# How far does linear cooling of McWhorter gate-voltage noise hold?

**Question.** For oxide traps of uniform density $N_t$ per volume and energy, with tunnelling time $\tau=\tau_0e^{x/\lambda}$ at depth $x$, number fluctuations give

$$S_{V_g}=\frac{q^2k_BT\,\lambda N_t}{WL\,C_{ox}^2 f}.$$

Can I see this from scaling? Where does each assumption give out, and what would a nonlinear temperature dependence tell me about a 4H-SiC MOSFET with nitrided oxide at 150 K?

---

**Answer.** The law is a single-electron voltage step squared, times a number of thermally active traps, divided by frequency. Cooling lowers that number in proportion to $T$. A departure from linearity, beyond the scatter due to random trap placement, means that at least one premise has failed, but does not say which.

## Premises and scaling

$S$ is one-sided in the frequency $f$, with $\omega=2\pi f$, and $C_{ox}$ is capacitance per area. The traps are independent, hold zero or one electron, and exchange electrons with the channel alone. The drain current depends on gate voltage minus flat-band voltage, with no separate change of mobility. $N_t$, $\lambda$, $C_{ox}$, $W$ and $L$ do not depend on $T$.

One electron captured close to the channel shifts the gate voltage by

$$\delta V=\frac{q}{WLC_{ox}} .$$

Independent traps add their spectra, so $S\propto \delta V^2\,WLN_t$. The missing factor has the dimension energy × length × time:

- **Energy.** With uniform, unbounded trap energies, $k_BT$ is the one energy scale left.
- **Length.** Since $dx=\lambda\,d\ln\tau$, the length is $\lambda$.
- **Time.** Changing $\tau_0$ merely shifts the origin of $x$. If both ends of the depth range are remote, $\tau_0$ drops out and the time must be proportional to $1/f$.

Hence

$$S_0=C\,\delta V^2\,\frac{M}{f},\qquad M=WLN_t\,\lambda k_BT .$$

To find $C$, take a trap with mean occupancy $p$. Its autocovariance is $p(1-p)e^{-|t|/\tau}$, so its one-sided spectrum is $4p(1-p)\tau/(1+\omega^2\tau^2)$. For Fermi occupancy,

$$\int p(1-p)\,dE=k_BT,\qquad \int\frac{\tau\,dx}{1+\omega^2\tau^2}=\frac{\lambda}{\omega}\int_0^\infty\frac{d(\omega\tau)}{1+(\omega\tau)^2}=\frac{\lambda}{4f}.$$

The factors 4 cancel, so $C=1$, which is the quoted law.

## Frequency: a finite range of depths

Let traps occupy $0<x<x_m$, and set $\tau_1=\tau_0e^{x_m/\lambda}$. The depth integral multiplies $S_0$ by

$$D=\frac{2}{\pi}\left[\arctan(\omega\tau_1)-\arctan(\omega\tau_0)\right].$$

| Regime | Result |
|---|---|
| $\omega\tau_1\ll1$ | $S\to4\,\delta V^2M(\tau_1-\tau_0)$, white |
| $\omega\tau_0\ll1\ll\omega\tau_1$ | $D\simeq1-\frac{2}{\pi}\left(\omega\tau_0+\frac{1}{\omega\tau_1}\right)$, so $S\propto1/f$ |
| $\omega\tau_0\gg1$ | $S\to\dfrac{\delta V^2M}{\pi^2f^2}\left(\dfrac1{\tau_0}-\dfrac1{\tau_1}\right)$, so $S\propto1/f^2$ |

For $\tau_0\ll\tau_1$ the asymptotes cross at $f_1=1/(4\tau_1)$ and $f_0=1/(\pi^2\tau_0)$.

With fixed tunnelling times all three regimes are linear in $T$, so linear cooling does not prove a $1/f$ spectrum. If $\tau_0$ itself varies with $T$, the leading $1/f$ term stays linear because $\tau_0$ is absent from it. The white level does not, because it contains $\tau_1\propto\tau_0$.

## Oxide thickness: deeper charge counts less

In an oxide of thickness $t_{ox}$, an electron at depth $x$ shifts the flat-band voltage by $\delta V(1-x/t_{ox})$. Write $x=x_*+\lambda u$ with

$$x_*=\lambda\ln\frac{1}{\omega\tau_0}.$$

The depth weight becomes $1/(\pi\cosh u)$, with mean zero and variance $\pi^2/4$ when both ends of the trap range are many $\lambda$ from $x_*$. Squaring and averaging the shift gives

$$G=\left(1-\frac{x_*}{t_{ox}}\right)^2+\frac{\pi^2\lambda^2}{4t_{ox}^2}\simeq1-\frac{2x_*}{t_{ox}} .$$

The last form is the thick-oxide limit. Its correction reaches one at $t_{ox}=2x_*$, which marks the crossover. For fixed $\tau_0$, $G$ lowers the noise without changing its linearity in $T$.

## Temperature: structure in trap energy

**A finite band.** Let the uniform density fill a width $B$ centred on the Fermi level. Then $k_BT$ is replaced by

$$k_BT\tanh\frac{B}{4k_BT}\simeq
\begin{cases}
k_BT\left(1-2e^{-B/2k_BT}\right), & k_BT\ll B,\\[4pt]
\dfrac B4\left(1-\dfrac{B^2}{48k_B^2T^2}\right), & k_BT\gg B.
\end{cases}$$

The noise is linear when cold and saturates when hot. The asymptotes cross at $T_B=B/(4k_B)$.

**A sloping density.** Let the density be $N_te^{(E-E_F)/E_0}$, with $E_F$ fixed relative to the traps. With $\theta=k_BT/E_0<1$, $k_BT$ is replaced by

$$k_BT\,\frac{\pi\theta}{\sin\pi\theta}\simeq k_BT\left(1+\frac{\pi^2\theta^2}{6}\right).$$

This falls faster than linearly on cooling. At $T_E=E_0/k_B$ the integral diverges, and the upper end of the trap band then sets the result.

## Area: too few traps

Suppose traps are placed independently at random in area, depth and energy. The law then gives the mean over devices. Campbell's theorem gives the variance from the integral of the squared single-trap spectrum. With $\int p^2(1-p)^2dE=k_BT/6$ and $\int\tau^2(1+\omega^2\tau^2)^{-2}dx=\lambda/(2\omega^2)$,

$$\frac{\sigma_S}{S_0}=\frac{1}{\sqrt{3\pi^2M}} .$$

Large devices approach the mean. The spread equals the mean at $M=1/(3\pi^2)$. Since $M\propto T$, relative scatter grows as $T^{-1/2}$ on cooling.

## Numbers at the requested temperature

These describe a model of the 4H-SiC device. I assume:

- $W=$ 100 µm, $L=$ 1 µm, $t_{ox}=$ 50 nm and relative oxide permittivity 3.9;
- $N_t=$ 10¹⁸ cm⁻³ eV⁻¹, $\lambda=$ 0.1 nm, $\tau_0=$ 10⁻¹⁰ s and $x_m=$ 3 nm;
- $B=$ 0.2 eV for the finite band, or $E_0=$ 0.1 eV for the sloping density.

At 150 K and 10 Hz:

| Quantity | Model value |
|---|---|
| Thermal energy $k_BT$ | 12.9 meV |
| Active trap number $M$ | 129 |
| Ideal law $S_0$ | 6.96 × 10⁻¹¹ V²/Hz |
| Probed depth $x_*$ | 1.89 nm |
| Thickness factor $G$ | 0.926 |
| $S$ with thickness and finite-band factors | 6.44 × 10⁻¹¹ V²/Hz |
| Relative device spread | 0.0162 |
| Frequency crossovers $f_1$, $f_0$ | 2.34 × 10⁻⁴ Hz, 1.01 × 10⁹ Hz |
| Thickness crossover $2x_*$ | 3.78 nm |
| Temperature crossovers $T_B$, $T_E$ | 580 K, 1160 K |
| Area at which spread equals mean | 0.0261 µm² |

The chosen frequency lies between the two frequency crossovers, so the model device is in its $1/f$ regime.

## What a nonlinear result tells you

Compare the noise at 150 K with that at 300 K:

| Trap density in energy | $S$(cold)/$S$(warm) |
|---|---|
| Uniform, unbounded | 0.500 |
| Uniform, finite band | 0.521 |
| Exponential slope | 0.459 |

The two failures lie on opposite sides of the linear law. To first order, the relative standard deviation of this ratio from random trap placement is at most the sum of the spreads at the two temperatures, 0.0276. Both departures exceed it in this model.

The plot below shows the noise relative to its value at 300 K, divided by the linear prediction $T/$(300 K), for $B=$ 0.2 eV or $E_0=$ 0.1 eV; the scatter bounds are one plus or minus the summed spreads, with device area, $N_t$ and $\lambda$ as assumed above. On cooling, the finite band rises above the linear law and the exponential slope falls below it. Close to 300 K both departures are hidden within the scatter bounds, but at 150 K both lie outside them.

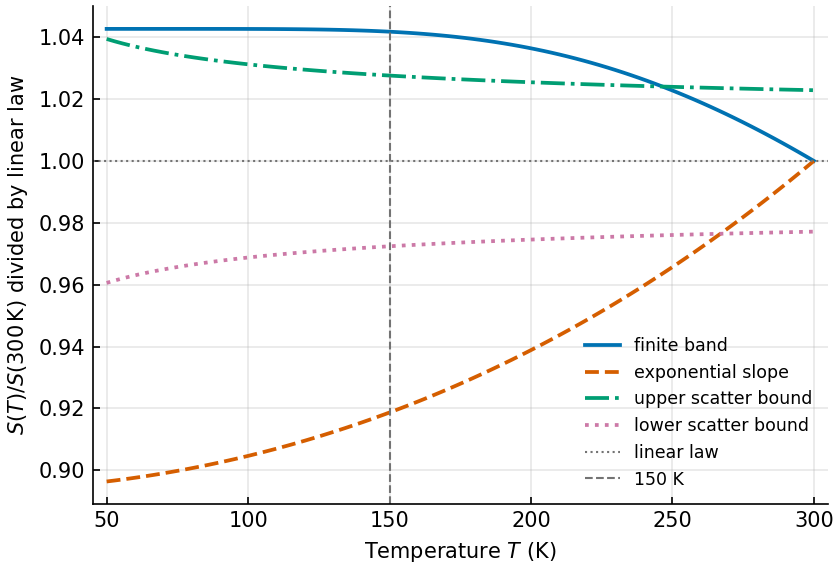

So test a nonlinear reading against the placement scatter first. If it stands out, cooling that is too weak fits a finite band, and cooling that is too strong fits a density rising with energy. Neither identification is unique: a temperature-dependent $N_t$, $\lambda$ or $C_{ox}$ also enters the prefactor directly.